Dear colleague,

You cannot get the hydrogen 1s level at order $m\alpha^6$ by taking the Pauli Hamiltonian to second order, because that term is infinite. So is the expectation value of the next kinetic correction, proportional to $p^6$. The Dirac energy nevertheless has a finite term at this order. I will derive these statements twice: by perturbation theory in position space with a smoothed nucleus, and from the closed-form Dirac solution in momentum space.

## Conventions and the claim

One electron of mass $m$ obeys the Dirac equation in the field of a fixed point charge $Z$, without radiative corrections. I measure lengths in $a_0/Z$, momenta in $\hbar Z/a_0$ and energies in $Z^2E_{\rm h}$, where $a_0$ is the Bohr radius and $E_{\rm h}$ the hartree, and I subtract the rest energy. The potential is then $V=-1/r$, and the one parameter left is $\lambda=Z\alpha$, with $0<\lambda<1$. Since $Z^2E_{\rm h}=mc^2\lambda^2$, a term in $\lambda^4$ is of order $mc^2(Z\alpha)^6$. A prime means a radial derivative, and $\{\ ,\ \}$ is the anticommutator.

Let $P=\boldsymbol\sigma\cdot\mathbf p$, so that $P^2=p^2$. With large component $\varphi$ and small component $\lambda\chi$, the Dirac equation reads

$$V\varphi+P\chi=E\varphi,\qquad P\varphi=\left[2+\lambda^2(E-V)\right]\chi. \tag{1}$$

To lowest order $\chi=P\varphi/2$. The norm $\langle\varphi|\varphi\rangle+\lambda^2\langle\chi|\chi\rangle$ is therefore carried by the two-component function

$$\Psi=\left(1+\frac{\lambda^2p^2}{8}+\dots\right)\varphi=\psi_0+\lambda^2\psi_1+\dots \tag{2}$$

The Pauli, or Foldy–Wouthuysen, expansion is the series $H_0+\lambda^2H_1+\lambda^4H_2+\dots$ for the Hamiltonian that acts on $\Psi$. The spin–orbit term annihilates s states, and on them

$$H_0=\frac{p^2}{2}+V,\qquad H_1=-\frac{p^4}{8}+\frac{\nabla^2V}{8}. \tag{3}$$

For the point charge, $\nabla^2V=4\pi\delta^3(\mathbf r)$, $\psi_0=e^{-r}/\sqrt\pi$ and $E_0=-1/2$.

You cannot define the level as the minimum of $H_0+\lambda^2H_1$. In the normalised Gaussian $(s^2/\pi)^{3/4}e^{-s^2r^2/2}$ this operator has the expectation value

$$\frac{3s^2}{4}-\frac{2s}{\sqrt\pi}+\lambda^2\left(\frac{s^3}{2\sqrt\pi}-\frac{15s^4}{32}\right),$$

which tends to $-\infty$ as $s\to\infty$ for every $\lambda>0$. The operator is unbounded below, so I define the expansion order by order. Write $E=E_0+\lambda^2E_1+\lambda^4E_2+\dots$, and let $\langle\ \rangle$ denote an expectation value in $\psi_0$. Rayleigh–Schrödinger theory gives

$$(H_0-E_0)\psi_1=(E_1-H_1)\psi_0,\qquad E_2=S+\langle H_2\rangle,\qquad S=-\langle\psi_1|H_0-E_0|\psi_1\rangle. \tag{4}$$

Here $S$ is the second-order sum over states of the Pauli operator $H_1$. My claim is that the first order gives a finite energy and a singular wave function,

$$E_1=-\frac18,\qquad \psi_1=\left(\frac1{4r}-\frac12\ln r+C\right)\psi_0, \tag{5}$$

and that at the next order

$$S=-\infty,\qquad \frac{\langle p^6\rangle}{16}=+\infty,\qquad\text{whereas}\qquad E_2=-\frac1{16}. \tag{6}$$

The constant $C$ is fixed by normalisation. It drops out of $S$, because $H_0-E_0$ annihilates $\psi_0$.

## First derivation: perturbation theory with a smoothed nucleus

### The Hamiltonian through order $\lambda^4$

Take $V$ smooth for now, and put $\chi=X\varphi$ with an operator $X$ independent of the energy. Equation (1) becomes $K\varphi=E\varphi$ with $K=V+PX$, provided that

$$2X=P+\lambda^2(VX-XK).$$

A multiplicative potential satisfies $[V,[V,P]]=0$. Iteration with $X=X_0+\lambda^2X_1+\lambda^4X_2+\dots$ then gives

$$X_0=\frac P2,\qquad X_1=\frac{[V,P]}4-\frac{P^3}8,\qquad X_2=-\frac{[V,P^3]}{16}-\frac{\{P^2,X_1\}}4.$$

The norm is carried by $\Psi=e^\Lambda\varphi$, where $\Lambda=\frac12\ln(1+\lambda^2X^\dagger X)=\lambda^2\Lambda_1+\lambda^4\Lambda_2+\dots$. With $D=[P,[P,V]]$,

$$\Lambda_1=\frac{p^2}8,\qquad \Lambda_2=-\frac D{16}-\frac{5p^4}{64}.$$

The Hamiltonian for $\Psi$ is $e^\Lambda Ke^{-\Lambda}$. Its commutator series starts with $H_1=PX_1+[\Lambda_1,V]=-p^4/8-D/8$. On s states $D=-\nabla^2V$, which reproduces (3). The next term is

$$H_2=PX_2+[\Lambda_1,PX_1]+[\Lambda_2,H_0]+\tfrac12[\Lambda_1,[\Lambda_1,V]],$$

and collecting powers of $P$ on either side of $V$ turns it into

$$H_2=\frac{p^6}{16}+\frac3{64}\{p^2,D\}+\frac1{64}\left[\frac{p^2}2,[p^2,V]\right]. \tag{7}$$

### The smoothing

As a model I choose a length $0<a\le1$, put $\rho=\sqrt{r^2+a^2}$, and take

$$V=-\frac1\rho-\frac{a^2}{2\rho^2}-\frac{a^2}{2\rho^3},\qquad \psi_0\propto e^{-\rho},\qquad E_0=-\frac12. \tag{8}$$

With $W=E_0-V$, differentiation confirms that $p^2\psi_0=2W\psi_0$. Having no node, $\psi_0$ is the ground state. All the integrals below are finite for $a>0$, and the Coulomb problem returns as $a\to0$.

### The first-order function

For any radial function $f$,

$$(H_0-E_0)(f\psi_0)=-\frac1{2\psi_0}\nabla\cdot(\psi_0^2\nabla f). \tag{9}$$

Setting $f=W$ gives $(H_0-E_0)(W\psi_0)=\frac12(\nabla^2V)\psi_0+V'\psi_0'$. Since $p^2=2(H_0-E_0+W)$, it follows that

$$H_1\psi_0=-\tfrac18(\nabla^2V)\psi_0-\tfrac12V'\psi_0'-\tfrac12W^2\psi_0.$$

The substitution $\psi_1=(W/4+g)\psi_0$ removes $\nabla^2V$ from the first of equations (4) and leaves

$$-\tfrac12\nabla\cdot(\psi_0^2\nabla g)=E_1\psi_0^2+\tfrac12W^2\psi_0^2+\tfrac14V'\psi_0\psi_0'. \tag{10}$$

The right side equals $E_1\psi_0^2+\frac14W\psi_0'^2-\frac14\nabla\cdot(W\psi_0\nabla\psi_0)$. Integrate it once over all space and once over a ball of radius $r$:

$$E_1=-\frac14\int W\psi_0'^2\,d^3r,\qquad g'=\frac{W\psi_0'}{2\psi_0}-\frac2{r^2\psi_0^2}\int_0^r\left(E_1\psi_0^2+\tfrac14W\psi_0'^2\right)t^2\,dt, \tag{11}$$

where the last integrand is taken at radius $t$.

We may let $a\to0$ under these integrals. Indeed $|\psi_0'|\le\psi_0$, the function $\psi_0$ lies between two fixed multiples of $e^{-r}$, and $|W|\le\frac12+3/(2\rho)$. Equation (11) then bounds $|g'|$ by a fixed multiple of $1+1/r$; for $r>1$, replace the integral from $0$ to $r$ by minus the integral from $r$ to infinity. Dominated convergence applies.

In the limit, $\psi_0'=-\psi_0$ and $W=1/r-1/2$. From $\langle1/r\rangle=1$ we get $\langle W\rangle=1/2$ and $E_1=-1/8$. The radial integral in (11) becomes $r^2\psi_0^2/8$, so $g'=-1/(2r)$. Hence $g=-\frac12\ln r$ up to a constant, and adding $W/4$ gives (5).

### The four terms of order $\lambda^4$

Return to $a>0$ and define

$$A=\langle V'^2\rangle,\qquad B=\langle W^3\rangle,\qquad M=\int W^2\psi_0'^2\,d^3r.$$

Integration by parts, with $\nabla^2\psi_0=-2W\psi_0$, yields three identities:

$$\int|\nabla(W\psi_0)|^2d^3r=A+2B,\qquad \int WV'\psi_0\psi_0'\,d^3r=\frac M2-B,\qquad \langle W\nabla^2V\rangle=A+2B-M.$$

The first two terms of (7) follow from $\langle p^6\rangle=4\int|\nabla(W\psi_0)|^2d^3r$ and $\langle\{p^2,D\}\rangle=-4\langle W\nabla^2V\rangle$. In the third, the outer $p^2/2$ may be replaced by $-V$, because a commutator with $H_0$ has zero expectation value in $\psi_0$. As $[V,[p^2,V]]=2(V')^2$, this term has the expectation value $-A/32$.

For the second-order sum, (9) gives

$$S=-\tfrac12\left\langle\left(g'-\tfrac14V'\right)^2\right\rangle=-\frac A{32}+\frac14\langle V'g'\rangle-\frac12\langle g'^2\rangle.$$

To find the cross term, multiply (10) by $W$ and integrate. The result is $-\frac12\langle V'g'\rangle=E_1\langle W\rangle+B/4+M/8$. The four contributions to $E_2$ are therefore as follows.

| Contribution | Coefficient of $A$ | Coefficient of $B$ | Remainder |
|---|---|---|---|
| $\frac1{16}\langle p^6\rangle$ | $1/4$ | $1/2$ | $0$ |
| $\frac3{64}\langle\{p^2,D\}\rangle$ | $-3/16$ | $-3/8$ | $\frac3{16}M$ |
| $\frac1{64}\langle[p^2/2,[p^2,V]]\rangle$ | $-1/32$ | $0$ | $0$ |
| $S$ | $-1/32$ | $-1/8$ | $-\frac1{16}M-\frac12E_1\langle W\rangle-\frac12\langle g'^2\rangle$ |

By the bounds above, the remainders have finite limits as $a\to0$, and $B$ grows no faster than $\ln(1/a)$. For $A$, put $r=at$. Then $aV$ tends to $v(t)=-(1+t^2)^{-1/2}-\frac12(1+t^2)^{-3/2}$ and $\psi_0^2$ tends to $1/\pi$, so that

$$\lim_{a\to0}aA=4\int_0^\infty t^2\left(\frac{dv}{dt}\right)^2dt.$$

This limit equals 3.87. Every row contains $A$, so **each of the four contributions diverges as $1/a$**, the first to $+\infty$ and the other three to $-\infty$.

The columns of $A$ and $B$ both add up to zero, however, and what survives is

$$E_2=\frac M8-\frac12E_1\langle W\rangle-\frac12\langle g'^2\rangle. \tag{12}$$

In the Coulomb limit $\langle1/r^2\rangle=2$, whence $M=\langle W^2\rangle=5/4$ and $\langle g'^2\rangle=1/2$. Thus

$$E_2=\frac5{32}+\frac1{32}-\frac14=-\frac1{16},$$

which completes (6).

To put this in frequencies, take $Z=1$ and divide energies by Planck's constant. The term $\lambda^2E_1$ is −43.8 GHz, and $\lambda^4E_2$ is −1.17 MHz. The first three rows alone give $\langle H_2\rangle=A/32+B/8+3M/16$. For the assumed smoothing lengths $a$ = 0.01 and $a$ = 0.001, the model's $\lambda^4\langle H_2\rangle$ is 239 MHz and 2280 MHz respectively. Without $S$, you would be left with a shift set by the smoothing length.

Leaving out $S$ and keeping only the first three rows gives the shift $\lambda^4\langle H_2\rangle$, plotted here against $a$ for $Z=1$ and the smoothing (8). As $a$ shrinks, it approaches the $1/a$ divergence of $\lambda^4A/32$ and rises far above the horizontal line, which marks the magnitude of the point-nucleus result, 1.17 MHz. The second-order sum must cancel all of this growth to leave $E_2=-1/16$.

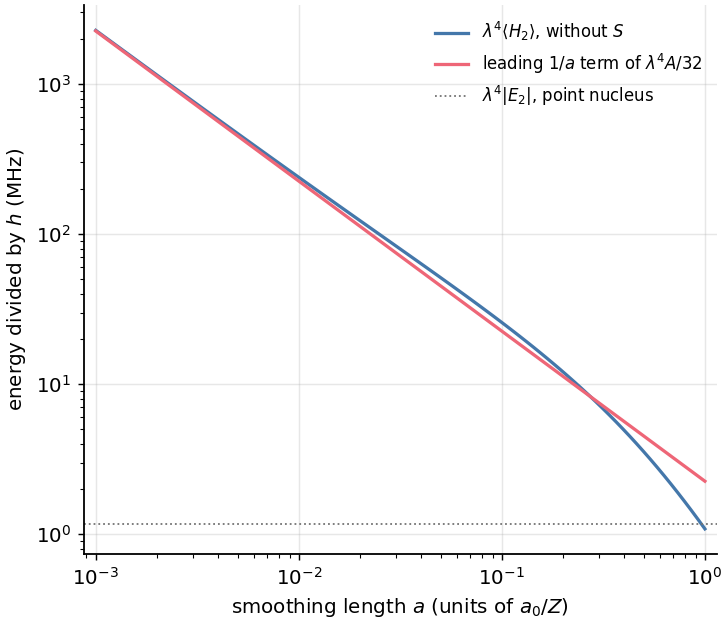

The formula $\langle p^6\rangle=4\int|\nabla(W\psi)|^2d^3r$ holds for any Coulomb bound state $\psi$, with $W$ formed from its own energy. For angular momentum $l$, $\psi$ starts as $r^l$ and the radial integrand as $r^{2l-2}$. This term therefore diverges for every s state and converges for $l\ge1$.

## Second derivation: the Dirac solution in momentum space

### The energy

Now keep the point nucleus from the start. For a constant spinor $\eta$, put $\varphi=F(r)\eta$ and $\chi=iG(r)\,\boldsymbol\sigma\cdot\hat{\mathbf r}\,\eta$. Equation (1) becomes

$$G'+\frac{2G}r=\left(E+\frac1r\right)F,\qquad -F'=\left[2+\lambda^2\left(E+\frac1r\right)\right]G.$$

Try the nodeless form $F=r^{\gamma-1}e^{-br}$, $G=qF$. The terms in $1/r$ require $q(1+\gamma)=1$ and $1-\gamma=q\lambda^2$, so $\gamma^2=1-\lambda^2$. A finite potential energy requires $\int_0 r^{2\gamma-1}dr$ to converge, which selects the positive root. The constant terms require $E=-qb$ and $b=q(2+\lambda^2E)$, so $b=1$. Therefore

$$E=-\frac1{1+\sqrt{1-\lambda^2}}=-\frac12-\frac{\lambda^2}8-\frac{\lambda^4}{16}-\dots \tag{13}$$

In the complex $\lambda^2$ plane the square root has its branch point at $\lambda^2=1$, and the denominator does not vanish in the unit disc. The energy is thus analytic in $\lambda^2$, that is in $1/c^2$, for $Z\alpha<1$. You can read off $E_1=-1/8$ and $E_2=-1/16$.

### The wave function

At fixed $r>0$,

$$F=r^{\gamma-1}e^{-r}=\left(1-\frac{\lambda^2}2\ln r+\dots\right)e^{-r}.$$

The correction is unbounded relative to the leading term as $r\to0$, so this expansion is not uniform in $r$. The operator in (2) adds $p^2\psi_0/8=\left(\frac1{4r}-\frac18\right)\psi_0$ at the same order. The two pieces give (5): the logarithm comes from the Dirac exponent, and the pole from the passage to two components.

To evaluate the terms in (6), take the unitary Fourier transform. With $\theta=\arctan p$,

$$\tilde F(p)=\sqrt{\frac2\pi}\,\frac1p\int_0^\infty r^\gamma e^{-r}\sin pr\,dr=\sqrt{\frac2\pi}\;\frac{\Gamma(\gamma+1)\sin[(\gamma+1)\theta]}{p\,(1+p^2)^{(\gamma+1)/2}}. \tag{14}$$

At $\gamma=1$ this is proportional to $(1+p^2)^{-2}$, and the normalised radial momentum distribution of $\psi_0$ is

$$w(p)=\frac{32\,p^2}{\pi(1+p^2)^4}.$$

Expand (14) about $\gamma=1$, using $\gamma-1=-\lambda^2/2+\dots$ and $\cot2\theta=(1-p^2)/(2p)$, and multiply by $1+\lambda^2p^2/8$. Factors independent of $p$ change nothing but the normalisation. We obtain $\tilde\psi_1=R\,\tilde\psi_0$ with

$$R(p)=\frac{p^2}8+\frac{p^2-1}{4p}\arctan p+\frac14\ln(1+p^2)+\text{constant}. \tag{15}$$

### The two divergences

At large $p$, $R$ behaves as $p^2/8$ and $w$ as $32/(\pi p^6)$, so

$$\lim_{p\to\infty}p^2R^2w=\frac1{2\pi},\qquad \lim_{p\to\infty}\frac{p^6w}{16}=\frac2\pi. \tag{16}$$

By the first limit, $\langle\psi_1|\psi_1\rangle=\int R^2w\,dp$ converges, while $\langle\psi_1|p^2|\psi_1\rangle$ diverges linearly with the upper limit of integration.

The Coulomb attraction cannot compensate for this. The operator $p^2/4-1/r$ is a hydrogen Hamiltonian for a particle of twice the electron's mass, with lowest eigenvalue $-1$. Hence $H_0-E_0\ge p^2/4-1/2$, and by (4)

$$-S\ \ge\ \frac14\langle\psi_1|p^2|\psi_1\rangle-\frac12\langle\psi_1|\psi_1\rangle=+\infty.$$

The operator $p^6/16$ is the coefficient of $\lambda^4$ in the relativistic kinetic energy,

$$T=\frac{\sqrt{1+\lambda^2p^2}-1}{\lambda^2}=\frac{p^2}2-\frac{\lambda^2p^4}8+\frac{\lambda^4p^6}{16}-\dots \tag{17}$$

By the second limit in (16), its expectation value diverges linearly to $+\infty$. Together with (13), this establishes (6) again.

### What the infinite coefficient stands for

The series (17) has radius of convergence $1/\lambda$ in $p$, but $w$ extends to all momenta. We can avoid expanding under the integral. Put $u=\lambda p$ and $\varepsilon=\sqrt{1+u^2}$, so that

$$\varepsilon-1-\frac{u^2}2+\frac{u^4}8=u^6k(u),\qquad k(u)=\frac{\varepsilon+3}{8(\varepsilon+1)^3}.$$

The moments of $w$ are $\langle p^2\rangle=1$ and $\langle p^4\rangle=5$, and therefore

$$\langle T\rangle-\frac12+\frac{5\lambda^2}8=\frac{32\lambda^3}\pi\int_0^\infty\frac{u^8\,k(u)}{(\lambda^2+u^2)^4}\,du.$$

As $\lambda\to0$ the integrand rises monotonically to $k(u)$. The substitution $u=2t/(1-t^2)$ turns $\int_0^\infty k\,du$ into $\frac1{16}\int_0^1(2-t^2)(1+t^2)\,dt=2/15$. Thus

$$\langle T\rangle=\frac12-\frac{5\lambda^2}8+\frac{64}{15\pi}\lambda^3+o(\lambda^3). \tag{18}$$

The unexpanded expectation value is finite, but it contains an odd power of $\lambda$, generated at momenta of order $1/\lambda$, which is $mc$ in ordinary units. Dividing that term by $\lambda^4$ and letting $\lambda\to0$ produces the infinite coefficient. For hydrogen the $\lambda^3$ term amounts to 3.47 GHz. The Dirac energy (13) has no odd power, so the remaining part $E-\langle T\rangle$ contains the same term with the opposite sign.

## What each route assumes

Both routes take the one-electron Dirac equation with a fixed nucleus and no radiative corrections, and the frequencies I have given you belong to that model. They share the definition (2) of the two-component function and the definition (4) of $S$.

**The first route** treats the Foldy–Wouthuysen and Rayleigh–Schrödinger expansions as formal power series at fixed $a>0$, and lets $a\to0$ afterwards in each coefficient. Its infinities are limits of finite integrals. It uses no solution of the Dirac equation and makes no statement about convergence of the series in $\lambda$. The table and formula (12) require a smooth spherical potential with a nodeless ground state that decays fast enough for the integrations by parts. The bounds used for the limit, and the coefficient of $1/a$, belong to the particular smoothing (8).

**The second route** sets $a=0$ first and expands afterwards, at fixed $r$ or fixed $p$. It requires $0<Z\alpha<1$ and a finite potential energy, which fixes the behaviour at the origin. It reads $S$ as the quadratic form of $H_0-E_0$ on the first-order function extracted from the Dirac solution. Of $H_2$ it uses the kinetic term alone, so it proves the two divergences in (6) and the analyticity of the energy without displaying the cancellation term by term.

The two routes take the point-nucleus limit and the expansion in $\lambda$ in opposite orders, and they give the same $\psi_1$, $E_1$ and $E_2$. For the 1s level with the smoothing (8), you may therefore interchange these operations in the energy through order $m\alpha^6$, provided you add $S$ and $\langle H_2\rangle$ before you remove the smoothing.